# The removal step belongs in the overhead

Dear Marta,

Your question was how long to dose HF in the thermal Al2O3 etch so that the film recedes fastest, given the long purge after HF. The answer depends on which durations count as overhead. Below I first set out an attempt that leaves one of them out, then correct it.

## The model and its times

One cycle has four steps: an HF dose of length $t$, a purge $t_1$, a removal dose $t_r$ and a second purge $t_2$. The premises are these.

- HF modifies free surface sites by Langmuir kinetics without desorption, at constant HF pressure. The modified fraction $\theta$ obeys $d\theta/dt=(1-\theta)/\tau$ with $\theta(0)=0$, so $\theta=1-e^{-t/\tau}$.
- Modification stops when the HF dose ends.
- The removal dose takes away all modified material and leaves the surface free for the next cycle. The etch per cycle is therefore $\mathrm{EPC}=E_s\,(1-e^{-t/\tau})$, where $E_s$ is its saturated value.
- The times $t_1$, $t_r$ and $t_2$ stay fixed when $t$ is changed.

The recipe has $t_1$ = 30 s, $t_r$ = 20 s and $t_2$ = 10 s, and the depth to be removed is 10 nm. For the kinetics I assume $\tau$ = 2 s and $E_s$ = 0.05 nm. The numbers below are therefore results of this model, not measured properties of Al2O3.

The quantity to maximise is the etch rate averaged over the cycle, $R=\mathrm{EPC}/(\text{cycle time})$. I write $x=t/\tau$ for the scaled dose time.

## A wrong attempt

**This attempt is wrong and ends in a wrong dose time.**

"Overhead is the time in which no reactant flows. That is the two purges, so the cycle lasts

$$T_w=t+t_1+t_2=\tau\,(x+h_w),\qquad h_w=\frac{t_1+t_2}{\tau}.$$

The rate is

$$R_w=\frac{E_s}{\tau}\,\frac{1-e^{-x}}{x+h_w}.$$

Setting its derivative to zero gives $e^{x_w}=1+x_w+h_w$. With $h_w$ = 20 the positive root is $x_w$ = 3.19. The best HF dose lasts 6.37 s, and the film recedes at 0.0620 nm/min."

## The symptom

The claimed rate can be tested without any optimisation. A cycle removes less than $E_s$, because $\theta<1$. It also lasts longer than its three fixed steps together, because $t>0$. Hence, for every dose time,

$$R<\frac{E_s}{t_1+t_r+t_2}.$$

For our recipe this ceiling is 0.0500 nm/min. The attempt promises 0.0620 nm/min, which is above it. No choice of HF dose can deliver that rate.

The breach shows here because the removal dose is long enough. At its own optimum the attempt claims $R_w=E_s/[\tau(1+x_w+h_w)]$. This exceeds the ceiling when $t_r>(1+x_w)\,\tau$, and the right-hand side is 8.37 s in our case. With a shorter removal dose the same mistake would pass this test. A second check then serves: the claimed rate does not contain $t_r$ at all, although lengthening the removal dose lengthens every cycle and leaves the EPC unchanged.

## The faulty line

The fault is in the first equation of the attempt, $T_w=t+t_1+t_2$. The differentiation after it is correct for the function it was given.

The error lies in the meaning of "overhead". What matters for the HF dose is whether a step takes time that does not depend on $t$, and not whether gas flows during it. The removal dose takes such time. The cycle time is

$$T=t+t_1+t_r+t_2=\tau\,(x+h),\qquad h=\frac{t_1+t_r+t_2}{\tau},$$

and for our recipe $h$ = 30 in place of 20.

## The mended derivation

With the full cycle time the rate is

$$R(x)=\frac{E_s}{\tau}\,\frac{1-e^{-x}}{x+h}.$$

Its derivative is

$$\frac{dR}{dx}=\frac{E_s}{\tau}\,\frac{g(x)}{(x+h)^2},\qquad g(x)=e^{-x}(1+x+h)-1.$$

The sign of the slope is the sign of $g$. At the start $g(0)=h>0$. For $x>0$ we have $g'(x)=-e^{-x}(x+h)<0$, and $g\to-1$ as $x\to\infty$. So $g$ crosses zero once, from above, and the rate has a single maximum at the positive root $x_*$ of

$$e^{x_*}=1+x_*+h.$$

To solve this, put $u=-(1+x_*+h)$. Then $e^{x_*}=-u$ and $x_*=-1-h-u$, so that $e^{-1-h-u}=-u$. Multiplying by $-e^{u}$ gives

$$u\,e^{u}=-e^{-1-h}.$$

This is the defining equation of the Lambert function, $u=W(-e^{-1-h})$. For $h>0$ the argument lies between $-1/e$ and 0, where $W$ has two real values. The upper branch has $-1<u<0$ and gives $x<-h$, a negative dose time. The lower branch $W_{-1}$ has $u<-1$. Since $x_*>0$ requires $u<-1-h$, the root we want lies on this lower branch:

$$\boxed{\,t_*=\tau x_*,\qquad x_*=-1-h-W_{-1}\!\left(-e^{-1-h}\right),\qquad h=\frac{t_1+t_r+t_2}{\tau}\,}$$

For our recipe $x_*$ = 3.54, so the HF dose should last 7.08 s.

You can also find $x_*$ with a pocket calculator. Start from $x=0$ and repeat $x\to\ln(1+h+x)$. For $x\ge 0$ the slope of this map is at most $1/(1+h)$, which is below 1, so the iteration converges to $x_*$. Here it runs through 3.4340, 3.5390 and 3.5421.

## Why the slip shortens the dose

Insert the condition for $x_*$ into the rate. Since $1-e^{-x_*}=e^{-x_*}(x_*+h)$, the greatest rate is

$$R_*=\frac{E_s}{\tau}\,e^{-x_*}.$$

The right-hand side is also $d(\mathrm{EPC})/dt$ at the end of the dose. So you should stop dosing HF when the next second of HF adds as much depth as an average second of the whole cycle. The attempt divides by too short a cycle, overrates the average second, and stops too early.

The plot below shows both rates against the HF dose time, with $\tau$ = 2 s, $E_s$ = 0.05 nm, $t_1$ = 30 s, $t_r$ = 20 s and $t_2$ = 10 s held fixed. The attempt's curve peaks earlier and rises above the ceiling, which the rate with the full cycle time never reaches. That true rate is so flat around its maximum that it hardly differs between the two marked doses.

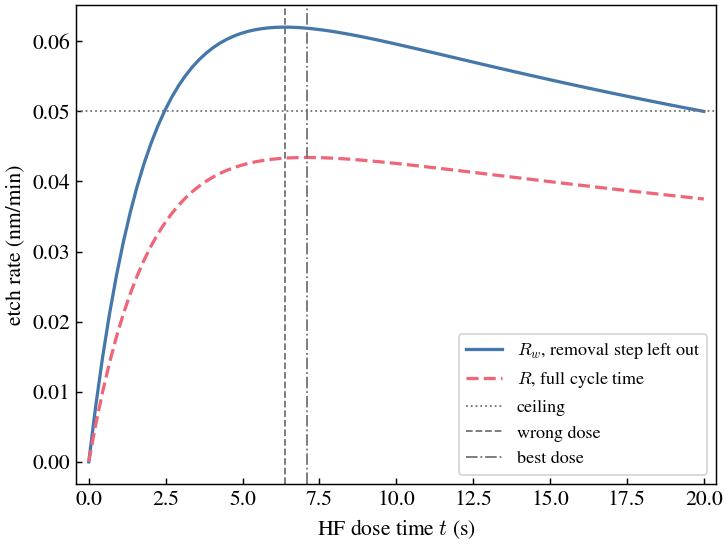

The size of the shift follows by differentiating $e^{x_*}=1+x_*+h$ with respect to $h$:

$$\frac{dx_*}{dh}=\frac{1}{e^{x_*}-1}=\frac{1}{x_*+h}>0.$$

The slope falls as $h$ grows. The shift $\delta=x_*-x_w$ therefore lies between the missing overhead times the final slope and the missing overhead times the initial slope:

$$\frac{h-h_w}{x_*+h}<\delta<\frac{h-h_w}{x_w+h_w}.$$

For our recipe the bounds are 0.298 and 0.431, and the shift itself is 0.356.

## The size of the error

The slip has three consequences of different size.

**The dose time.** The attempt doses for 6.37 s where 7.08 s is best. It is short by 0.71 s, or 10 % of the correct dose.

**The predicted rate.** Both optima obey the same formula, each with its own root, so the attempt overstates the attainable maximum by the factor

$$\frac{R_w(x_w)}{R_*}=e^{\delta},$$

which is 1.43 here.

**The rate you would get.** Suppose you ran the wrong dose on the real clock. The rate would be $R(x_w)$ with the full $h$. Using $e^{x_*}=1+x_*+h$,

$$\frac{R(x_w)}{R_*}=\frac{e^{x_*}-e^{\delta}}{x_w+h},\qquad x_w+h=e^{x_*}-1-\delta,$$

and therefore

$$1-\frac{R(x_w)}{R_*}=\frac{e^{\delta}-1-\delta}{x_w+h}.$$

The numerator starts with $\delta^2/2$ and has no linear term, because the rate is flat at its maximum. The large overhead in the denominator reduces the loss further. It comes to 0.22 %.

The table puts the three cases side by side. Its last row allows fractional cycles, so it is the depth divided by the average rate.

| Quantity | Wrong attempt, as predicted | Wrong dose, as run | Mended dose |
|---|---|---|---|
| HF dose (s) | 6.37 | 6.37 | 7.08 |
| Cycle time (s) | 46.4 | 66.4 | 67.1 |
| Modified fraction | 0.959 | 0.959 | 0.971 |
| Etch rate (nm/min) | 0.06202 | 0.04333 | 0.04343 |
| Time for the full depth (min) | 161.2 | 230.8 | 230.3 |

In this model, then, the slip does its damage in the schedule. The etch planned from the wrong attempt would overrun by 69.5 min, while correcting the HF dose recovers 0.50 min of the run. For the next recipe, add up every step except the HF dose, divide by $\tau$, and use that sum as $h$.

Jonas